# Oscillatory capillary tail of the edge bead

I work in the frame of a wafer of radius $R$ that spins at angular speed $\omega$. The coordinate $x=r-R$ points outward, $s=R-r=-x$ is the distance inward from the edge, and $z$ points up from the wafer. The liquid is Newtonian with constant density $\rho$, viscosity $\mu$ and surface tension $\gamma$.

My premises are these:

- The region of interest satisfies $s\ll R$. The centrifugal force per volume is then the constant $f=\rho\omega^2R$, and I drop the curvature of the surface around the wafer's circumference.
- Gravity, inertia, the Coriolis force, air drag and evaporation are set to zero.
- The profile is steady in the wafer frame while the tail is being described.
- Far inward from the bead the film is flat, with thickness $h$. The bead enters as a source of disturbance at the edge.

## Problem 1. The flux through a curved film

**Find the outward volume flux per unit width, $Q$, for a film of local thickness $H(x)$ that varies slowly over distances comparable with $H$.**

**Solution.** For slow variation and small slope, the pressure is uniform across the film and the surface curvature is $H_{xx}$. With the air pressure as zero,

$$p=-\gamma H_{xx}.$$

A crest has $H_{xx}<0$ and therefore a raised pressure. The force balance along the wafer is

$$\mu u_{zz}=p_x-f=-(f+\gamma H_{xxx}).$$

The liquid sticks to the wafer, $u(0)=0$, and the free surface carries no shear, $u_z(H)=0$. Two integrations give

$$u=\frac{f+\gamma H_{xxx}}{\mu}\left(Hz-\frac{z^2}{2}\right).$$

Since $\int_0^H(Hz-z^2/2)\,dz=H^3/3$, I obtain

$$Q=\frac{H^3}{3\mu}\left(f+\gamma H_{xxx}\right).$$

## Problem 2. The equation for a small disturbance

**Write $H=h+\eta$ with $|\eta|\ll h$. Find the equation that $\eta$ obeys as a function of $s$.**

**Solution.** In a steady profile $Q$ does not depend on $x$. The flat film far inward fixes its value:

$$Q=\frac{fh^3}{3\mu}.$$

I insert $H=h+\eta$ into the flux and keep the terms of first order:

$$3h^2f\,\eta+h^3\gamma\,\eta_{xxx}=0.$$

The first term is the extra centrifugal flux of a thicker film. The second is the capillary flux that must cancel it. Each derivative changes sign when I pass from $x$ to $s$, so $\eta_{xxx}=-\eta_{sss}$ and

$$\eta_{sss}=a^3\eta,\qquad a=\left(\frac{3\rho\omega^2R}{\gamma h}\right)^{1/3}.$$

The viscosity has cancelled. It sets the size of both fluxes by the same factor and leaves the shape of the tail unchanged.

## Problem 3. The shape of the tail

**Find the disturbance that vanishes far inward. Then find the spacing of its extrema and the ratio of their heights.**

**Solution.** The trial function $e^{ks}$ gives $k^3=a^3$, with the roots

$$k=a,\qquad k=a\,\frac{-1\pm i\sqrt3}{2}.$$

The real root grows inward and contradicts the flat film there, so its coefficient is zero. The complex pair combines into the real solution

$$\eta=B\,e^{-as/2}\cos\!\left(\frac{\sqrt3\,a s}{2}+\varphi\right).$$

The bead sets the amplitude $B$ and the phase $\varphi$. The rate $a$ does not depend on $B$ or $\varphi$.

A step of $\Delta s=2\pi/(\sqrt3\,a)$ advances the cosine by half a period. Therefore

$$\eta(s+\Delta s)=-e^{-\pi/\sqrt3}\,\eta(s).$$

This relation carries every extremum into the next one, so $\Delta s$ is the spacing of neighbouring extrema. A crest is followed by a trough whose depth is 0.163 times the crest height. In this long-wave description the ratio contains no property of the liquid.

## Problem 4. The same tail without the long-wave premise

The solution of Problem 3 varies over the length $1/a$, whereas Problem 1 required slow variation over the thickness. The product $ah$ measures the conflict, so I now need a relation that holds for finite $ah$.

**Keep the full Stokes equations and a small disturbance proportional to $e^{\kappa s/h}$. Find the relation between $\kappa$ and $ah$.**

**Solution.** I measure lengths in $h$, velocities in $fh^2/\mu$ and pressures in $fh$. With $X=x/h$ and $Z=z/h$, the flat film has

$$u_0=Z-\frac{Z^2}{2},\qquad p_0=0,$$

and the scaled surface tension is

$$\Gamma=\frac{\gamma}{fh^2}=\frac{3}{(ah)^3}.$$

Let the surface lie at $Z=1+\varepsilon e^{-\kappa X}$. I write the disturbance velocities as

$$u_1=\varepsilon\phi'(Z)e^{-\kappa X},\qquad w_1=\varepsilon\kappa\phi(Z)e^{-\kappa X},$$

which satisfy mass conservation. Eliminating the pressure from the Stokes equations gives $(d^2/dZ^2+\kappa^2)^2\phi=0$. With $\phi(0)=\phi'(0)=0$ at the wafer,

$$\phi=A(\sin\kappa Z-\kappa Z\cos\kappa Z)+CZ\sin\kappa Z.$$

Three conditions hold at the surface, transferred to $Z=1$ at first order.

1. The surface is a streamline, so $w_1=u_0(1)\,\partial_X(\varepsilon e^{-\kappa X})$. With $u_0(1)=1/2$ this is $\phi(1)=-1/2$.
2. The shear stress vanishes. The base shear changes by $u_0''\varepsilon e^{-\kappa X}=-\varepsilon e^{-\kappa X}$ at the displaced surface, which gives $\phi''(1)-\kappa^2\phi(1)=1$.
3. The normal stress balances surface tension, $p_1-2\,\partial_Zw_1=-\Gamma\kappa^2\varepsilon e^{-\kappa X}$. The force balance along $X$ supplies $p_1=-\varepsilon(\phi'''+\kappa^2\phi')e^{-\kappa X}/\kappa$, and therefore $\phi'''(1)+3\kappa^2\phi'(1)=\Gamma\kappa^3$.

I abbreviate $S=\sin\kappa$ and $c=\cos\kappa$. The first two conditions become

$$A(S-\kappa c)+CS=-\tfrac12,$$

$$2\kappa^3c\,A+2\kappa(c-\kappa S)\,C=1.$$

Their determinant is $D=2\kappa(Sc-\kappa)$, and the solution is

$$A=\frac{\kappa^2S-S-\kappa c}{D},\qquad C=\frac{S-\kappa c+\kappa^3c}{D}.$$

The third condition reads

$$\Gamma=2\left[A(c+\kappa S)+Cc\right].$$

After insertion of $A$ and $C$, the bracket reduces to $\kappa(\kappa^2-1-c^2)/D$. Hence

$$\Gamma=\frac{1+\cos^2\kappa-\kappa^2}{\kappa-\sin\kappa\cos\kappa},$$

or, with $\Gamma=3/(ah)^3$,

$$(ah)^3=\frac{3(\kappa-\sin\kappa\cos\kappa)}{1+\cos^2\kappa-\kappa^2}.$$

## Problem 5. The first effect of finite thickness

**Expand the relation for small $ah$. Recover the tail of Problem 3 and find the first change in its decay rate and its wavenumber.**

**Solution.** The two parts of the fraction expand as

$$\kappa-\sin\kappa\cos\kappa=\frac{2}{3}\kappa^3-\frac{2}{15}\kappa^5+\dots,$$

$$1+\cos^2\kappa-\kappa^2=2-2\kappa^2+\dots$$

Their quotient gives

$$(ah)^3=\kappa^3+\frac45\kappa^5+O(\kappa^7).$$

At lowest order $\kappa^3=(ah)^3$, which is the cubic of Problem 3. I take its inward-decaying root $\kappa_0=ah\,(-1+i\sqrt3)/2$ and set $\kappa=\kappa_0+\delta$. The next order requires

$$3\kappa_0^2\,\delta+\frac45\kappa_0^5=0,\qquad \delta=-\frac{4}{15}\kappa_0^3=-\frac{4}{15}(ah)^3.$$

This correction is real. The decay rate per unit distance becomes

$$\frac a2+\frac{4}{15}a^3h^2,$$

while the wavenumber stays at $\sqrt3\,a/2$ to this order. Relative to $a/2$, the decay rate rises by the fraction $\frac{8}{15}(ah)^2$. The formula of Problem 3 is thus the limit $ah\to0$, and finite thickness first shortens the tail without moving its zeros closer together.

## Problem 6. A thick SU-8 coat

**An SU-8 film has a wet thickness of 100 µm and spins at 1000 revolutions per minute. For the disturbance that belongs to the Stokes root reached from the estimate of Problem 5, find the decay length, the spacing of the extrema and the distance over which the envelope falls by a factor of 100. Then find the thickness at which the first correction to the decay rate is the fraction 0.01.**

**Solution.** A model Newtonian liquid stands in for the resist. I assume a density of 1.2 g/cm³, a surface tension of 0.035 N/m and a wafer radius of 50 mm. The numbers below belong to this model.

The angular speed is 105 rad/s. The long-wave rate follows as

$$a=\left(\frac{3\rho\omega^2R}{\gamma h}\right)^{1/3},$$

with the value 8.26 mm⁻¹. The product $ah$ is 0.826, and the fraction $\frac{8}{15}(ah)^2$ is 0.364. The first correction is this fraction of the long-wave decay rate, so I use the full relation of Problem 4. I seek a zero of

$$F(\kappa)=3(\kappa-\sin\kappa\cos\kappa)-(ah)^3(1+\cos^2\kappa-\kappa^2).$$

Newton's method, $\kappa\to\kappa-F(\kappa)/F'(\kappa)$, starts from the estimate $\kappa_0+\delta$ of Problem 5. It converges to a root with real part −0.575 and imaginary part 0.691.

For each value of $\kappa$, the envelope falls by $1/e$ over $h/|\mathrm{Re}\,\kappa|$. Neighbouring extrema lie $\pi h/\mathrm{Im}\,\kappa$ apart, and their heights have the ratio $\exp(-\pi|\mathrm{Re}\,\kappa|/\mathrm{Im}\,\kappa)$.

| Quantity | Long-wave, $\kappa_0$ | First correction, $\kappa_0+\delta$ | Stokes root |
|---|---|---|---|
| $1/e$ length of the envelope (µm) | 242 | 177 | 174 |
| Spacing of extrema (µm) | 439 | 439 | 455 |
| Height ratio of neighbours | 0.163 | 0.0842 | 0.0733 |

The Stokes root gives a shorter envelope and a slightly wider spacing than the long-wave formula. This root contributes to the tail of the model film the disturbance

$$\eta=B\,e^{-s/\ell}\cos\!\left(\frac{\pi s}{d}+\varphi\right),$$

where $\ell$ is 174 µm and $d$ is 455 µm.

The envelope of this disturbance falls by the factor 100 over $\ell\ln(100)$, which is 801 µm. This distance is the fraction 0.0160 of $R$, so the centrifugal force changes by that fraction of its edge value along it. The premise $s\ll R$ is consistent with the result.

The first trough is shallower for the Stokes root than for the long-wave tail. The curves show $\eta/B$ against $s$ for the wet thickness of 100 µm at 1000 revolutions per minute, with the liquid properties and wafer radius assumed above. I set $\varphi=0$ in both, so that they start from the same height at the edge.

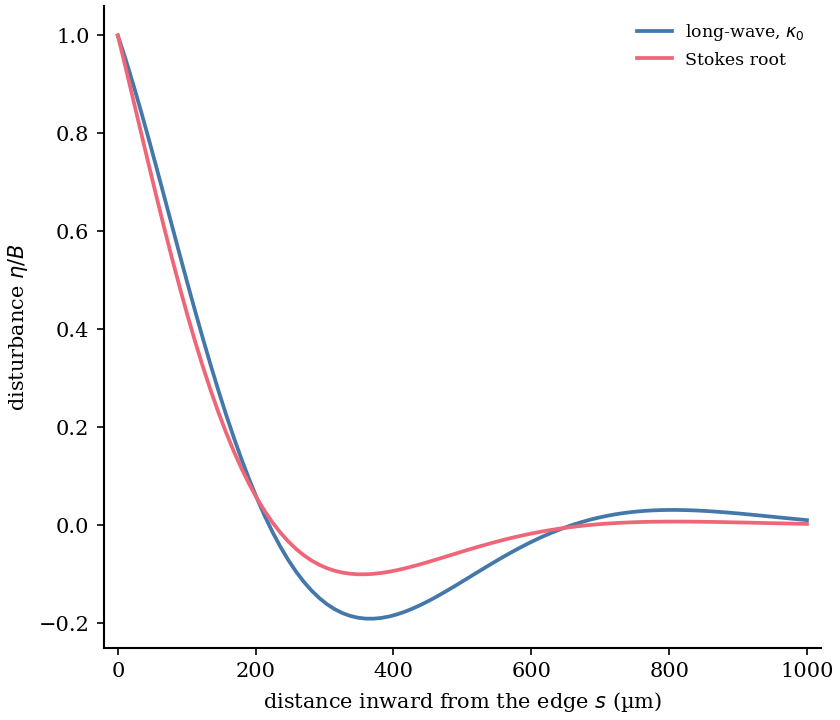

For the last question I write $\beta=\frac{8}{15}$ and set $\beta(ah)^2$ equal to the fraction $t$, here 0.01. This gives $ah=\sqrt{t/\beta}$. Since $(ah)^3=3\rho\omega^2Rh^2/\gamma$, the thickness is

$$h_t=\left[\frac{\gamma}{3\rho\omega^2R}\left(\frac{t}{\beta}\right)^{3/2}\right]^{1/2}.$$

At the same speed, radius and liquid properties, $h_t$ is 6.75 µm. For the thinner film the long-wave tail $e^{-as/2}\cos(\sqrt3\,as/2+\varphi)$ therefore needs a first correction of the fraction 0.01 in its decay rate, whereas the thick coat calls for the Stokes values in the table.